# Energy errors of a Johann crystal and a diced crystal analyser

## What I want to show

I look at X-rays scattered elastically by a small illuminated spot on a hafnium oxide gate film. A silicon-type crystal analyser reflects them onto a pixel detector. The film enters as a point source, and the analyser is a model with assumed parameters.

I work in the dispersion plane. The crystal centre $O$ is the origin and the $y$ axis is the inward surface normal there. The bending radius is $R$, so the centre of curvature is $C=(0,R)$. The glancing angle at $O$ is $\theta$, with $0<\theta<90^\circ$. Source and image sit at

$$S=R\sin\theta\,(-\cos\theta,\ \sin\theta),\qquad D=R\sin\theta\,(\cos\theta,\ \sin\theta).$$

Together with $O$ and $C$ they lie on the Rowland circle, whose diameter is $R$. The detector surface is the plane through $S$ and $D$ parallel to the crystal face at $O$. Its height is $H=R\sin^2\theta$. Pixel size $p$ and image size are measured along this plane, in the dispersion direction.

The energy reflected at $O$ is $E$. A shift $\delta E$ carries a sign; every width is a positive full width. The reflecting planes are parallel to the local surface and have spacing $d$. The results to be derived are these.

1. A bent crystal at distance $x$ from its centre passes an energy shifted by
$$\frac{\delta E}{E}=-\frac{x^2\cot^2\theta}{2R^2}.$$
2. A flat dice of size $c$, centred at $O$, passes a band $w_c=(c/R)\cot\theta$ in units of $E$, spread over a length $2c$ on the detector.
3. A pixel $p\le 2c$ inside that image selects $w_p=(p/2R)\cot\theta$.
4. The Darwin width, also in units of $E$, is $w_D=4r_e n_h d^2/\pi$. Here $r_e$ is the classical electron radius and $n_h$ is the magnitude of the Fourier component of the electron density that belongs to the reflection.
5. The response of one pixel to the central dice has full width at half maximum (FWHM) $\max(w_p,w_D)$, if the Darwin curve is replaced by a box of width $w_D$.

Results 1 to 3 are the leading terms in $x/R$, $c/R$ and $p/R$. Result 4 is the leading term in $r_e n_h d^2$.

## Route A: small angles and layers

### A1. From angle to energy

Bragg's law $2d\sin\theta=hc_0/E$, with $c_0$ the speed of light, makes $E\sin\theta$ constant. Its differential is

$$\frac{\delta E}{E}=-\cot\theta\,\delta\theta .$$

A steeper ray therefore has a lower reflected energy.

### A2. The bent crystal

I first put a reflecting point $Q$ on the Rowland circle and let its normal point to $C$. The angle $SQC$ stands on the fixed chord $SC$. By the inscribed-angle theorem it equals its value at $O$, which is $90^\circ-\theta$. Such a point has no angular error.

The bent crystal leaves this circle. A line from $C$, tilted by $\varphi$ from $CO$, meets the Rowland circle at distance $R\cos\varphi$ and the crystal at distance $R$. With $x=R\sin\varphi$, the crystal lies further out by

$$\Delta=R(1-\cos\varphi)\simeq\frac{x^2}{2R}.$$

I now move from $Q$ to the crystal, outward along the normal by $\Delta$. The normal keeps its direction. The component of this step perpendicular to the ray is $\Delta\cos\theta$, and the distance to the source is $R\sin\theta$ to leading order. The ray turns towards the normal, so the glancing angle grows by

$$\delta\theta=\frac{\Delta\cos\theta}{R\sin\theta}=\frac{x^2}{2R^2}\cot\theta .$$

With A1 this gives result 1. One factor $\cot\theta$ comes from the geometry and the other from Bragg's law.

### A3. The flat dice and the pixel

On a flat dice the normal is the same everywhere, so a change in ray direction is a change in glancing angle. Seen from $S$, the dice has the projected width $c\sin\theta$ at distance $R\sin\theta$. The glancing angles on it span $c/R$, and A1 turns this into $w_c=(c/R)\cot\theta$.

The flat face acts as a plane mirror. Its rays seem to come from a mirror source, and their path to the detector is $2R\sin\theta$. The beam there has a width $2R\sin\theta\,(c/R)=2c\sin\theta$ perpendicular to itself. The detector plane meets the beam at the glancing angle $\theta$, so the image on it has length $2c$. This is result 2.

Position and energy are proportional to leading order. A pixel therefore selects the fraction $p/2c$ of the band:

$$w_p=\frac{p}{2c}\,\frac{c}{R}\cot\theta=\frac{p}{2R}\cot\theta .$$

The dice size has dropped out.

### A4. The Darwin width from layers

I treat the crystal as a stack of thin layers with spacing $d$. For polarisation perpendicular to the dispersion plane, one layer reflects an amplitude of magnitude

$$g=\frac{\lambda r_e n_h d}{\sin\theta}=2r_e n_h d^2$$

to first order in $r_e$. The second form uses $\lambda=2d\sin\theta$. A lossless symmetric layer with this reflection has

$$t=\cos g\,e^{-ig_0},\qquad r=-i\sin g\,e^{-ig_0},$$

where $g_0$ is the phase from forward scattering.

The transfer matrix of the layer has diagonal elements $1/t^*$ and $1/t$. Between layers the two waves gain the phases $\pm\phi$, with $\phi=2\pi d\sin\theta/\lambda$. The matrix for one period has determinant 1, and half its trace is

$$\tfrac12\,\mathrm{tr}=\frac{\cos(\phi-g_0)}{\cos g}.$$

If this exceeds 1 in magnitude, the waves in the stack decay and a thick lossless crystal reflects totally. Near the Bragg condition $\phi=\pi$ that happens for $|\phi-\pi-g_0|<g$. At fixed angle $\phi$ is proportional to energy, so the relative energy width is

$$w_D=\frac{2}{\pi}\,g=\frac{4r_e n_h d^2}{\pi}$$

to leading order. The angle has cancelled, because $g$ contains $\lambda/\sin\theta$ and this ratio is fixed by the spacing $d$.

### A5. Putting pixel and Darwin width together

The rays reaching one pixel have Bragg energies spread evenly over $w_p$. Each ray brings a box of width $w_D$ around its own Bragg energy. The response is the convolution of two boxes, a trapezoid with base $w_p+w_D$ and top $|w_p-w_D|$. Its FWHM is the mean of the two:

$$\tfrac12\left(w_p+w_D+|w_p-w_D|\right)=\max(w_p,w_D).$$

A smaller pixel thus narrows the response until $w_p=w_D$. Below that size the FWHM stays at $w_D$.

## Route B: wave vectors and closed forms

Here I do not use the differential of Bragg's law, the distance from the Rowland circle or the stack of layers. I start from the wave vector.

### B1. The conserved quantity

A flat lattice region with reciprocal vector $G=2\pi/d$ along its normal reverses the normal part of the photon wave vector. Elastic reflection then requires

$$k_\perp=k\sin\theta'=\frac G2$$

at every place, where $\theta'$ is the local glancing angle. The photon energy is $\hbar c_0k$.

### B2. The bent crystal

Let the ray from $S$ hit the crystal at $P$, where $PC$ is the normal and has length $R$. The distance of $C$ from the ray is $R\cos\theta'$.

The same distance follows from the source end. The coordinates give

$$C-S=R\cos\theta\,(\sin\theta,\ \cos\theta),$$

so $SC$ has length $R\cos\theta$ and is perpendicular to $SO$. If the ray leaves $S$ at an angle $\alpha$ to $SO$, the distance of $C$ from it is $R\cos\theta\cos\alpha$. Equating the two distances gives

$$\cos\theta'=\cos\theta\cos\alpha .$$

I insert this into B1. The energy $E'$ reflected at $P$ obeys

$$\frac{E'}{E}=\frac{\sin\theta}{\sin\theta'}=\frac{1}{\sqrt{1+\cot^2\theta\,\sin^2\alpha}} .$$

No expansion has been made so far. The sign is visible at once: $E'\le E$ on both sides of the centre.

It remains to link $\alpha$ to the crystal position $P=R(\sin\varphi,\ 1-\cos\varphi)$. The components of $P-S$ along $SC$ and along $SO$ give

$$\tan\alpha=\frac{\cos\theta-\cos(\theta+\varphi)}{\sin(\theta+\varphi)} .$$

For small $\varphi$ this is $\alpha\simeq\varphi\simeq x/R$. Expanding the energy ratio to second order yields

$$\frac{E'-E}{E}\simeq-\frac{x^2}{2R^2}\cot^2\theta ,$$

which is result 1.

### B3. The flat dice and the pixel

For the dice at $O$ the photon has the same $k_\perp=G/2$ on its way down and on its way up. Its tangential part $k_\parallel$ does not change. Source and detector plane have the same height $H$, so the photon travels a tangential distance $Hk_\parallel/k_\perp$ on each leg. The total distance along the detector plane, from source to impact, is $L=2Hk_\parallel/k_\perp$. Hence

$$E(L)=\frac{\hbar c_0G}{2}\sqrt{1+\frac{L^2}{4H^2}} .$$

The impact position fixes the energy. At the centre of the image $L/2H=\cot\theta$. With $H=R\sin^2\theta$ the derivative there is

$$\frac1E\frac{dE}{dL}=\frac{L/4H^2}{1+L^2/4H^2}=\frac{\sin^2\theta\,\cot\theta}{2H}=\frac{\cot\theta}{2R}.$$

A pixel of size $p$ therefore selects $w_p=(p/2R)\cot\theta$, which is result 3.

The two legs are equally long in the tangential direction, so the reflection point lies midway. If it moves, the impact moves twice as far. A dice of size $c$ fills a length $2c$ and passes $2c\cot\theta/2R=(c/R)\cot\theta$, which is result 2. In this route the pixel result comes first and the dice band follows from it.

### B4. The Darwin width as a gap

For polarisation perpendicular to the dispersion plane I use the scalar wave equation

$$\nabla^2\psi+\left[k^2-4\pi r_e\,n(y)\right]\psi=0,\qquad n(y)=n_0+2n_h\cos Gy .$$

I write $Q_0=4\pi r_en_0$ and $Q_h=4\pi r_en_h$. I keep the two waves with normal components $q$ and $q-G$ and a common tangential component $k\cos\theta$. They can coexist if

$$(q^2-A)\left[(q-G)^2-A\right]=Q_h^2,\qquad A=k^2\sin^2\theta-Q_0 .$$

With $q=G/2+\kappa$ and small $\kappa$, dropping $\kappa^4$ leaves

$$2\kappa^2\left(\frac{G^2}{4}+A\right)=\left(\frac{G^2}{4}-A\right)^2-Q_h^2 .$$

For $|A-G^2/4|<Q_h$ the right side is negative. Then $\kappa$ is imaginary, the wave decays inward, and a thick lossless crystal reflects totally. The edges of this range are

$$k\sin\theta=\sqrt{\frac{G^2}{4}+Q_0\pm Q_h} .$$

The right side contains no angle. At fixed $\theta$ the ratio of the two edge energies is therefore the same for every $\theta$. To leading order the relative width is

$$w_D=\frac{Q_h}{G^2/4}=\frac{4r_en_hd^2}{\pi},$$

which is result 4. The term $Q_0$ shifts the constant in B1 equally for all angles, so it cancels from the energy ratio in B2 and from the relative slope in B3.

### B5. Putting pixel and Darwin width together

I fix a photon energy and ask which part of the pixel it can reach. In energy units the pixel is an interval of length $w_p$. The reflecting range around the photon energy is an interval of length $w_D$. If their centres are a distance $y$ apart, the overlap is at most $\min(w_p,w_D)$. On the sloping part it is $(w_p+w_D)/2-|y|$. It drops to half its maximum at

$$|y|=\tfrac12\left[w_p+w_D-\min(w_p,w_D)\right]=\tfrac12\max(w_p,w_D).$$

The FWHM is $\max(w_p,w_D)$, which is result 5.

## What the pixel does not remove

An analyser carries many dice, with their centres on the sphere of radius $R$ and their faces tangent to it. Each dice centre has the position and normal of a bent crystal there, so its energy shift is result 1. I need to know where the ray from this centre lands.

For a dice at $\varphi$ the reflected ray rises at the angle $\theta'+\varphi$, with $\theta'\simeq\theta+\tfrac12\varphi^2\cot\theta$. Its landing coordinate on the detector plane is

$$\frac uR=\sin\varphi+\left(\sin^2\theta-1+\cos\varphi\right)\cot(\theta'+\varphi).$$

To second order

$$\cot(\theta'+\varphi)\simeq\cot\theta-\frac{\varphi}{\sin^2\theta}+\frac{\varphi^2\cot\theta}{2\sin^2\theta}.$$

After insertion the terms in $\varphi$ cancel, and so do those in $\varphi^2$. What is left is $u=R\sin\theta\cos\theta$, the position of $D$.

The central rays of all dice in the dispersion plane thus fall on the same point through second order, but their energies differ by result 1. Pixels sort the energies within a dice. They do not separate the shift between dice.

## Numbers for the model

I assume $R$ = 2 m, a photon energy of 11200 eV and $\theta$ = 86°. I also assume dice of 1.5 mm, pixels of 0.05 mm and an outermost dice centre at $x$ = 50 mm. For the crystal I assume $n_h$ = 0.12 electrons per cubic ångström and set the forward-scattering phase to zero. Bragg's law then gives $d$ = 0.0555 nm.

At this angle I get:

- shift of the outermost dice: −17.1 meV
- band of one dice: 587 meV
- part selected by one pixel: 9.79 meV
- Darwin width: 14.8 meV

The pixel term is below the Darwin width, so the FWHM for the central dice is the Darwin width. The shift of the outermost dice is larger than the Darwin width. The two are equal at $x=R\tan\theta\sqrt{2w_D}$, which is 46.6 mm.

To see the dependence on angle I keep the crystal and turn it to an assumed second angle of 80°. The reflected energy changes with it, so I compare relative values.

| Quantity, relative to $E$ | 86° | 80° |
|---|---|---|
| Size of the shift at the outermost dice | 1.53 × 10⁻⁶ | 9.72 × 10⁻⁶ |
| Dice band $w_c$ | 5.24 × 10⁻⁵ | 1.32 × 10⁻⁴ |
| Pixel part $w_p$ | 8.74 × 10⁻⁷ | 2.20 × 10⁻⁶ |
| Darwin width $w_D$ | 1.33 × 10⁻⁶ | 1.33 × 10⁻⁶ |

At the second angle the pixel term exceeds the Darwin width and sets the FWHM. The change-over lies at $\tan\theta=p/(2Rw_D)$, which is 83.9° for this model. Towards $90^\circ$ the three geometric terms go to zero with $\cot\theta$ or its square, while $w_D$ stays.

Putting pixel and Darwin width together (A5 and B5) is shown here against $\theta$, for the same crystal with $R$ = 2 m, $p$ = 0.05 mm and the outermost dice at $x$ = 50 mm. The FWHM for the central dice follows the higher of the curves $w_p$ and $w_D$, so it falls with angle up to their crossing at 83.9° and is constant beyond it. The shift of the outermost dice falls more steeply than $w_p$, but at 86° it still lies above $w_D$.

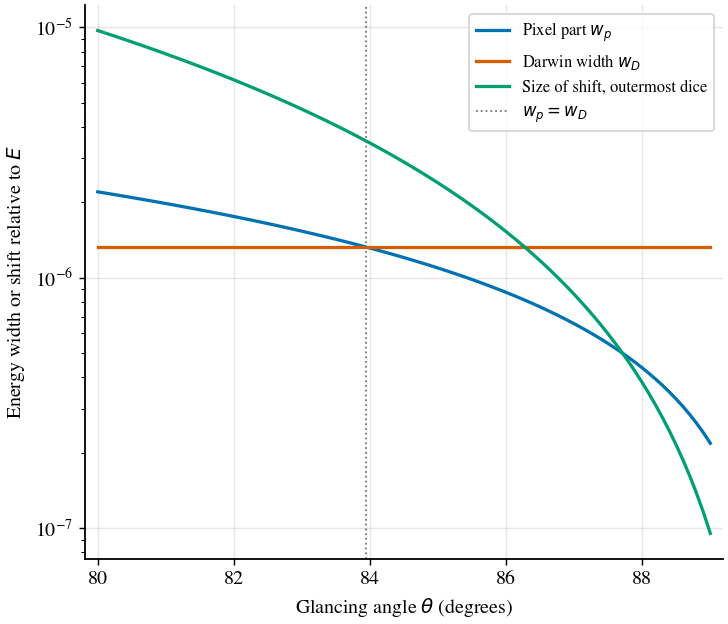

## What each route assumes

**Both routes** assume:

- a point source on the Rowland circle and rays in the dispersion plane;
- a uniform plane spacing $d$, also in the bent crystal;
- reflecting planes parallel to the local surface;
- dice tangent to the sphere at their centres;
- a thick crystal without absorption, and polarisation perpendicular to the dispersion plane;
- an $n_h$ that does not depend on photon energy;
- for result 5, a box-shaped Darwin curve and an evenly lit pixel that lies within the image.

**Route A** also assumes small changes of angle from the start, so that Bragg's law can be replaced by its differential. It takes the source distance as $R\sin\theta$ for all points. Its Darwin width rests on thin, identical, lossless layers that each reflect weakly.

**Route B** needs no small angle for the energy ratio in B2 or for $E(L)$ in B3. Small $x/R$, $c/R$ and $p/R$ enter when I expand these closed forms. Its Darwin width rests on a scalar wave equation, on keeping two waves, and on $Q_0$ and $Q_h$ being small against $G^2/4$.